Question: What is the smallest model that gives the fluorescence equation for a film of finite thickness?

I want the thickness of a Cu seed layer on Si from the Cu Kα count rate under Mo Kα excitation. The formula I have for the primary line is

I = K C τ(E₀) [1 − exp(−χρt)] / (χ sin ψ₁),
χ = μ(E₀)/sin ψ₁ + μ(Eᵢ)/sin ψ₂.

Can I get this from a few layers, without cutting the film into infinitely many slices? Why do the two attenuation coefficients add, where does the extra 1/sin ψ₁ come from, and is a seed of 50 nm in the linear range?

Answer

Two slabs are enough. Stacking them in either order makes the same film, and that fixes the dependence on thickness. The thin limit then fixes the prefactor.

Premises and notation

The film is flat and homogeneous, with density ρ, thickness t and areal mass m = ρt. It contains the mass fraction C of Cu, and the substrate contains none.

A parallel beam of Φ photons per second, of one energy E₀ above the Cu K edge, enters at the angle ψ₁. The line, of energy Eᵢ, is emitted isotropically and detected at a single take-off angle ψ₂. Both angles are measured from the surface. The detector sees the whole illuminated volume. Rays are straight, with no refraction or reflection, and are attenuated according to the Beer–Lambert law.

"Primary" means that we count a line photon if the incident photon was photoabsorbed by Cu at its first interaction and the line photon left without interacting. The Si below the film therefore drops out of the problem.

The coefficients μ(E₀) and μ(Eᵢ) are the total mass attenuation coefficients of the film, and τ = τ(E₀) is the mass photoabsorption coefficient of pure Cu, all in cm²/g. The constant is K = ΦYη. Here Y is the probability that a photoabsorption in Cu yields a Kα photon, and η is the detector's solid angle divided by 4π, times its efficiency.

The two-slab model

Let I(m) be the unknown count rate from a slab of areal mass m on its own. Take two slabs of the film material, with areal masses m₁ and m₂, and put slab 1 on top.

Slab 1 gives I(m₁) as before. The beam reaching slab 2 has crossed slab 1 obliquely and is reduced by the factor exp[−μ(E₀)m₁/sin ψ₁]. The line from slab 2 crosses slab 1 on its way out and is reduced by exp[−μ(Eᵢ)m₁/sin ψ₂]. A count needs both passages, so the factors multiply and their exponents add:

q(m₁) = exp(−χm₁), with χ = μ(E₀)/sin ψ₁ + μ(Eᵢ)/sin ψ₂.

The surviving photons keep their energy and direction, and the signal of slab 2 is proportional to the beam that reaches it. Hence

I(m₁ + m₂) = I(m₁) + q(m₁) I(m₂).   (1)

Now put slab 2 on top. The film is the same, so

I(m₁) + q(m₁) I(m₂) = I(m₂) + q(m₂) I(m₁).

Collecting terms gives

I(m₁)/[1 − q(m₁)] = I(m₂)/[1 − q(m₂)].

The left side does not contain m₂ and the right side does not contain m₁. Since the two masses are arbitrary, both sides equal one constant, which I call I∞:

I(m) = I∞ [1 − exp(−χm)].   (2)

Neither slab had to be thin for this step.

The prefactor

The path of the beam through a slab has length t/sin ψ₁, which is the origin of the extra sine. If the beam kept its full strength along this path, it would cause ΦCτm/sin ψ₁ photoabsorptions in Cu per second. If in addition every line photon escaped, the count rate would be Sm, with

S = KCτ/sin ψ₁.

Attenuation multiplies the contribution of each depth by a factor between q(m), at the bottom, and 1, at the top. Therefore

S exp(−χm) ≤ I(m)/m ≤ S.

As m → 0 both bounds tend to S, while (2) gives I(m)/m → χI∞. So I∞ = S/χ, and

I = KCτ [1 − exp(−χρt)] / (χ sin ψ₁).   (3)

This is your formula.

Comparison with the general statement

The continuum treatment sums over the areal mass u lying above the emitting point. A slice du contributes S du, attenuated by exp(−χu), so

I = S ∫₀ᵐ exp(−χu) du = (S/χ)[1 − exp(−χm)],

in agreement with (3). Splitting the integral at u = m₁ gives the two terms of (1).

Homogeneity entered the two-slab argument at the exchange. For two slabs of different composition, each with its own rate I₁ or I₂, factor q₁ or q₂ and constant I∞,₁ or I∞,₂, the two orders differ by

(I₁ + q₁I₂) − (I₂ + q₂I₁) = (1 − q₁)(1 − q₂)(I∞,₁ − I∞,₂).

The order is thus immaterial precisely when the two slabs share the same I∞.

Numbers

Take a model seed layer with C = 1 and the following assumed round parameters: ρ = 9 g/cm³, μ(E₀) = 50 cm²/g, μ(Eᵢ) = 50 cm²/g, τ = 48 cm²/g and Y = 0.35. For the instrument assume Φ = 10⁸ s⁻¹ and η = 0.001. All results below belong to this model. With ψ₁ = 30° and ψ₂ = 45°,

χ = 170.7 cm²/g,
L = 1/(χρ) = 6.51 µm,
I∞ = 19682 s⁻¹,

where L is the depth at which q has fallen to 1/e.

To see the exchange at work, choose slabs of 2 µm and 6 µm. On their own they give I₁ = 5207 s⁻¹ and I₂ = 11853 s⁻¹, with q₁ = 0.7354 and q₂ = 0.3978. The two stacks give

slab 1 on top: 5207 + 8717 = 13924 s⁻¹,
slab 2 on top: 11853 + 2071 = 13924 s⁻¹.

Numerical integration over the depth of the whole film gives 13924 s⁻¹, the same value.

Thin and thick films

Put x = χρt = t/L. The ratio of the signal to the linear law is

I/(Sm) = (1 − e⁻ˣ)/x,

which is the average of exp(−v) over 0 ≤ v ≤ x. Since 1 − v ≤ exp(−v) ≤ 1, averaging gives

1 − x/2 ≤ I/(Sm) ≤ 1.

A thin film therefore gives I ≈ KCτρt/sin ψ₁, with a relative shortfall of at most x/2. This limit is linear in the Cu areal mass Cρt and contains neither the attenuation coefficients nor the take-off angle. In the model the shortfall stays below 1 % for thicknesses up to 130 nm.

For a thick film the exponential in (3) dies away and the signal saturates at

I∞ = KCτ / [μ(E₀) + μ(Eᵢ) sin ψ₁/sin ψ₂],

which contains neither ρ nor t. The model film comes within 1 % of this plateau at t = 30.0 µm. Four thicknesses show the crossover:

t = 50 nm: I = 151 s⁻¹, I/(Sm) = 0.9962, I/I∞ = 0.0077
t = 500 nm: I = 1455 s⁻¹, I/(Sm) = 0.9626, I/I∞ = 0.0739
t = 5 µm: I = 10553 s⁻¹, I/(Sm) = 0.6979, I/I∞ = 0.5362
t = 50 µm: I = 19673 s⁻¹, I/(Sm) = 0.1301, I/I∞ = 0.9995

Reading off the thickness

Solving (2) for the areal mass gives

ρt = −(1/χ) ln(1 − I/I∞).

The count rate determines the product ρt, so a thickness requires a separately known density. At fixed I∞, χ and ρ, a small relative error in I is passed on to t multiplied by

d ln t / d ln I = (eˣ − 1)/x.

This factor is 1.004 for your seed and 21.5 at 30.0 µm, and it grows without bound as the signal saturates.

Compared with the linear law I = Sρt, the full result (3) is almost the same at the 50 nm of your seed, but falls below it in thicker films and levels off at I∞. The plot shows both for the model film at ψ₁ = 30° and ψ₂ = 45°, where the linear law crosses the plateau at t = L = 6.51 µm. On these logarithmic axes the error factor is the reciprocal of the slope, so the flatter the curve, the less the count rate says about the thickness.

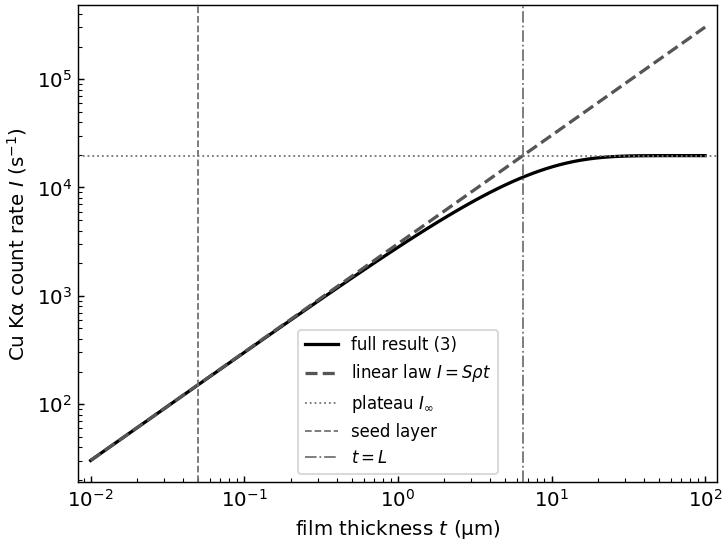

In the model, your 50 nm seed has x = 0.00768 and lies in the linear range. Reading its count rate with the linear law returns 49.81 nm, which is low by 0.38 %.